\section*{Temperature window between chelation and decomposition}

\subsection*{Result}

A cobalt oxide surface is exposed to acetylacetone for a time $t$ at a uniform temperature $T$. Chelation removes oxide units with the first-order rate constant $k_e(T)$, and bound ligands decompose with the rate constant $k_d(T)$. Both constants follow Arrhenius laws with positive barriers $E_e$, $E_d$ and positive prefactors $\nu_e$, $\nu_d$. For a tolerance $0<\varepsilon<1$ the exposure has to meet two requirements:
\begin{equation}
e^{-k_e t}\le\varepsilon ,\qquad k_d t\le\varepsilon .
\label{req}
\end{equation}
The first limits the oxide left behind, the second limits decomposition. Define
\begin{equation}
\lambda=\ln\frac{1}{\varepsilon},\qquad
L_e=\ln\frac{\nu_e t}{\lambda},\qquad
L_d=\ln\frac{\nu_d t}{\varepsilon}.
\label{defs}
\end{equation}

\textbf{Existence.} Let $L_e>0$ and $L_d>0$. A temperature that meets both requirements exists if and only if
\begin{equation}
\frac{E_d}{E_e}\ \ge\ \frac{L_d}{L_e}
=\frac{\ln(\nu_d t/\varepsilon)}{\ln[\nu_e t/\ln(1/\varepsilon)]}.
\label{main}
\end{equation}
The permitted temperatures then form the closed interval
\begin{equation}
T_{\mathrm{lo}}=\frac{E_e}{k_B L_e}\ \le\ T\ \le\ T_{\mathrm{hi}}=\frac{E_d}{k_B L_d}.
\label{window}
\end{equation}

\textbf{Balanced temperature.} Under the same sign conditions, the temperature
\begin{equation}
T_b=\frac{E_e+E_d}{k_B(L_e+L_d)}
\label{tb}
\end{equation}
gives both requirements the same logarithmic margin,
\begin{equation}
m_b=\frac{E_dL_e-E_eL_d}{E_e+E_d},
\label{mb}
\end{equation}
and at every other temperature the smaller of the two margins lies below $m_b$.

\textbf{Shortest exposure.} Let
\begin{equation}
\Delta=L_d-L_e=\ln\frac{\nu_d\lambda}{\nu_e\varepsilon}>0 .
\label{delta}
\end{equation}
If $E_d>E_e$, a window exists exactly for exposure times $t\ge t_{\min}$, where
\begin{equation}
t_{\min}=\frac{\lambda}{\nu_e}\exp\!\left(\frac{E_e\Delta}{E_d-E_e}\right).
\label{tmin}
\end{equation}
If $E_d\le E_e$, no exposure time opens a window.

\subsection*{Premises and conventions}

Temperatures are absolute, finite and positive. Barriers are energies per event, so they are divided by $k_BT$. The logarithm $\ln$ is natural, and its arguments in (\ref{defs}) are pure numbers. The derivation uses the following premises.

\textbf{P1. Chelation.} The layer consists of equivalent CoO units, which are removed by the overall reaction
\begin{equation}
\mathrm{CoO}+2\,\mathrm{Hacac}\longrightarrow \mathrm{Co(acac)_2}+\mathrm{H_2O}.
\label{reaction}
\end{equation}
Here Hacac is acetylacetone, $\mathrm{C_5H_8O_2}$, and acac is its anion, $\mathrm{C_5H_7O_2^-}$. Both products leave the surface. The acetylacetone pressure is held fixed, and each remaining unit has the same removal probability per unit time, $k_e$. This constant describes the complete sequence from ligand uptake to departure of the complex.

\textbf{P2. Decomposition.} Each adsorption place holds at most one ligand at a time. While a ligand is present, decomposition events occur at the rate $k_d$. Decomposition leaves $k_e$ unchanged.

\textbf{P3. Temperature dependence.} With prefactors and barriers independent of temperature and time,
\begin{equation}
k_e=\nu_e e^{-E_e/(k_BT)},\qquad
k_d=\nu_d e^{-E_d/(k_BT)} .
\label{arrh}
\end{equation}

\subsection*{Step 1: meaning of the two requirements}

Let $f(s)$ be the fraction of oxide units remaining at time $s$ in the exposure. By P1,
\begin{equation}
\frac{df}{ds}=-k_e f,\qquad f(0)=1 .
\label{ode}
\end{equation}
The product $f e^{k_es}$ has the derivative $(f'+k_ef)e^{k_es}=0$. It therefore keeps its initial value 1, and
\begin{equation}
f(t)=e^{-k_et}.
\label{remain}
\end{equation}
The requirement $f(t)\le\varepsilon$ is the first part of (\ref{req}). Taking logarithms preserves the order, and multiplication by $-1$ reverses it. Hence
\begin{equation}
f(t)\le\varepsilon
\quad\Longleftrightarrow\quad
k_et\ge\lambda .
\label{removal}
\end{equation}
Since $0<\varepsilon<1$, the number $\lambda$ is positive.

For decomposition, let $\theta(s)$ be the probability that a given place is occupied at time $s$. By P2 the expected number of decomposition events at this place is
\begin{equation}
N=\int_0^t k_d\theta(s)\,ds\le k_dt,
\label{expected}
\end{equation}
because $0\le\theta\le1$. The number of events is a non-negative integer, so Markov's inequality bounds the probability of one or more events by $N$. The requirement $k_dt\le\varepsilon$ thus keeps this probability at or below $\varepsilon$, whatever the occupation history. The existence theorem refers to this bound $k_dt\le\varepsilon$, which needs no knowledge of $\theta$.

\subsection*{Step 2: the lower temperature bound}

Insert the first rate constant of (\ref{arrh}) into (\ref{removal}) and take the logarithm of both positive sides:
\begin{equation}
\ln(\nu_et)-\frac{E_e}{k_BT}\ge\ln\lambda .
\label{lower1}
\end{equation}
Collecting the logarithms gives
\begin{equation}
\frac{E_e}{k_BT}\le L_e .
\label{lower2}
\end{equation}
For $L_e>0$, multiplication by the positive quantity $T/L_e$ gives $T\ge E_e/(k_BL_e)=T_{\mathrm{lo}}$. Each operation can be reversed, so this bound is equivalent to the removal requirement.

\subsection*{Step 3: the upper temperature bound}

The second rate constant of (\ref{arrh}) turns $k_dt\le\varepsilon$ into
\begin{equation}
\ln(\nu_dt)-\frac{E_d}{k_BT}\le\ln\varepsilon ,
\label{upper1}
\end{equation}
or, after the logarithms are collected,
\begin{equation}
L_d\le\frac{E_d}{k_BT}.
\label{upper2}
\end{equation}
For $L_d>0$, multiplication by $T/L_d$ gives $T\le E_d/(k_BL_d)=T_{\mathrm{hi}}$. These operations are reversible too, so this bound is equivalent to the decomposition requirement.

\subsection*{Step 4: comparison of the bounds}

A temperature is permitted exactly when it satisfies both bounds. The permitted set is therefore the intersection of $[T_{\mathrm{lo}},\infty)$ and $(0,T_{\mathrm{hi}}]$. This intersection is non-empty if and only if $T_{\mathrm{lo}}\le T_{\mathrm{hi}}$, that is,
\begin{equation}
\frac{E_e}{L_e}\le\frac{E_d}{L_d}.
\label{compare}
\end{equation}
Multiplication by the positive ratio $L_d/E_e$ gives (\ref{main}), and the intersection is (\ref{window}). This proves the existence theorem. Equality in (\ref{main}) leaves a single permitted temperature.

The signed width of the interval follows by subtraction:
\begin{equation}
T_{\mathrm{hi}}-T_{\mathrm{lo}}
=\frac{E_dL_e-E_eL_d}{k_BL_eL_d}.
\label{width}
\end{equation}
Its numerator also appears in (\ref{mb}), so the width and the margin $m_b$ have the same sign.

\subsection*{Step 5: logarithms that are not positive}

If $L_e\le0$, then $\nu_et\le\lambda$. A positive barrier gives $k_e<\nu_e$ at every finite temperature. Hence $k_et<\lambda$, the removal requirement fails at every temperature, and no window exists.

If $L_d\le0$, then $\nu_dt\le\varepsilon$. The positive barrier $E_d$ gives $k_dt<\nu_dt\le\varepsilon$, so the decomposition requirement holds at every temperature. With $L_e>0$ the permitted set is then $T\ge T_{\mathrm{lo}}$, without an upper bound. These two cases explain why the criterion (\ref{main}) is stated for positive logarithms.

\subsection*{Step 6: the balanced temperature}

Measure the distance from each limit by a logarithmic margin:
\begin{equation}
m_e(T)=\ln\frac{k_et}{\lambda}=L_e-\frac{E_e}{k_BT},
\qquad
m_d(T)=\ln\frac{\varepsilon}{k_dt}=\frac{E_d}{k_BT}-L_d .
\label{margins}
\end{equation}
A requirement is met exactly when its margin is non-negative. Setting $m_e=m_d$ gives
\begin{equation}
\frac{1}{k_BT}=\frac{L_e+L_d}{E_e+E_d},
\label{cross}
\end{equation}
which is (\ref{tb}). Substitution into $m_e$ yields
\begin{equation}
m_b=L_e-\frac{E_e(L_e+L_d)}{E_e+E_d}
=\frac{E_dL_e-E_eL_d}{E_e+E_d},
\label{mbproof}
\end{equation}
which is (\ref{mb}).

As $T$ rises, $1/T$ falls, so $m_e$ increases strictly and $m_d$ decreases strictly. For $T<T_b$ it follows that $m_e(T)<m_b$, and for $T>T_b$ that $m_d(T)<m_b$. The smaller margin therefore has its unique maximum at $T_b$.

This maximum has a direct meaning for errors in the rate constants. Replace $k_e$ by $k_e/g$ and $k_d$ by $gk_d$, with $g\ge1$. Both margins then fall by $\ln g$. For $m_b\ge0$, both requirements still hold at $T_b$ exactly when
\begin{equation}
g\le e^{m_b}.
\label{factor}
\end{equation}
At any other temperature the smaller margin is below $m_b$, so the largest tolerated factor is smaller.

\subsection*{Step 7: the shortest exposure}

The difference $\Delta$ in (\ref{delta}) does not contain $t$, because the exposure time cancels between $L_d$ and $L_e$. Take $\Delta>0$ and first consider times with $L_e>0$. Then $L_d=L_e+\Delta$ is positive too, and the existence theorem applies. Its condition $E_dL_e\ge E_eL_d$ becomes
\begin{equation}
(E_d-E_e)L_e\ge E_e\Delta .
\label{timecond}
\end{equation}

For $E_d>E_e$, division by the positive difference gives
\begin{equation}
\ln\frac{\nu_et}{\lambda}\ge\frac{E_e\Delta}{E_d-E_e},
\label{timelog}
\end{equation}
and exponentiation gives $t\ge t_{\min}$ with (\ref{tmin}). The right side of (\ref{timelog}) is positive, so every time $t\ge t_{\min}$ satisfies $L_e>0$. Times with $L_e\le0$ lie below $t_{\min}$ and have no window by Step 5. The criterion $t\ge t_{\min}$ therefore covers all positive times.

For $E_d\le E_e$, the left side of (\ref{timecond}) is at most zero when $L_e>0$, while the right side is positive. The condition fails. Times with $L_e\le0$ are excluded by Step 5, so no exposure time opens a window.

At $t=t_{\min}$ the two bounds coincide. Inserting $L_e=E_e\Delta/(E_d-E_e)$ into $T_{\mathrm{lo}}$ gives their common value,
\begin{equation}
T_\times=\frac{E_d-E_e}{k_B\Delta}.
\label{tx}
\end{equation}
At this temperature the ratio of the rate constants is $k_e/k_d=\lambda/\varepsilon$, since the removal requirement holds with $k_et_{\min}=\lambda$ and the decomposition requirement with $k_dt_{\min}=\varepsilon$.

For a longer exposure both bounds move to lower temperatures. Since $dL_e/d\ln t=dL_d/d\ln t=1$, differentiation of (\ref{window}) gives
\begin{equation}
\frac{dT_{\mathrm{lo}}}{d\ln t}=-\frac{k_BT_{\mathrm{lo}}^2}{E_e},
\qquad
\frac{dT_{\mathrm{hi}}}{d\ln t}=-\frac{k_BT_{\mathrm{hi}}^2}{E_d}.
\label{shift}
\end{equation}

\subsection*{Numerical illustration: Co(acac)$_2$ formation on cobalt oxide}

Consider a model cobalt oxide layer that obeys P1 to P3. The exposure lasts 10 s, and the tolerance is $\varepsilon=$ 0.01. The chelation parameters are assumed to be $\nu_e=$ 10¹³ s$^{-1}$ and $E_e=$ 1.2 eV. The decomposition parameters are assumed to be $\nu_d=$ 10¹⁴ s$^{-1}$ and $E_d=$ 1.7 eV. All temperatures and times below are results for this model.

The tolerance gives $\lambda=$ 4.605. The two logarithms are
$L_e=$ 30.71 and $L_d=$ 39.14, both positive. The criterion compares
\[
\frac{E_d}{E_e}=\mbox{1.417}
\qquad\mbox{with}\qquad
\frac{L_d}{L_e}=\mbox{1.275} .
\]
The barrier ratio exceeds the threshold, so a window exists. With the other parameters fixed, the smallest decomposition barrier that permits a window is $E_eL_d/L_e=$ 1.530 eV.

From (\ref{window}), the bounds are $T_{\mathrm{lo}}=$ 453.5 K and $T_{\mathrm{hi}}=$ 504.0 K. The window is 50.5 K wide.

The balanced temperature is $T_b=$ 481.8 K, with the margin $m_b=$ 1.80. At $T_b$ the remaining oxide fraction is 7.0 × 10⁻¹³, and the decomposition bound $k_dt$ is 0.00165. Both are below $\varepsilon$. By (\ref{factor}), chelation may be slower and decomposition faster than assumed, each by a factor of up to 6.08, before a requirement fails at this temperature.

Finally, $\Delta=$ 8.435 is positive and $E_d>E_e$, so (\ref{tmin}) applies. The shortest exposure with a permitted temperature is $t_{\min}=$ 2.85 × 10⁻⁴ s, and that temperature is $T_\times=$ 687.9 K. The chosen exposure is longer than $t_{\min}$, in agreement with the window found from the barrier ratio.

The curves of $T_{\mathrm{lo}}$ and $T_{\mathrm{hi}}$ cross at $t_{\min}$, and to the right of this crossing the permitted temperatures lie between them. Both bounds are plotted against the exposure time $t$ for $\varepsilon=$ 0.01, $\nu_e=$ 10¹³ s$^{-1}$, $\nu_d=$ 10¹⁴ s$^{-1}$, $E_e=$ 1.2 eV and $E_d=$ 1.7 eV. Over the plotted range, a longer exposure moves the window to lower temperatures and widens it.

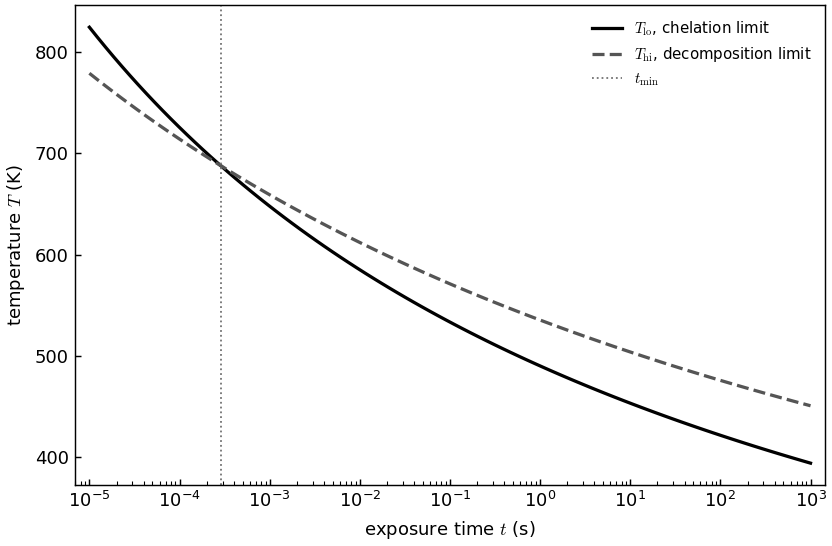

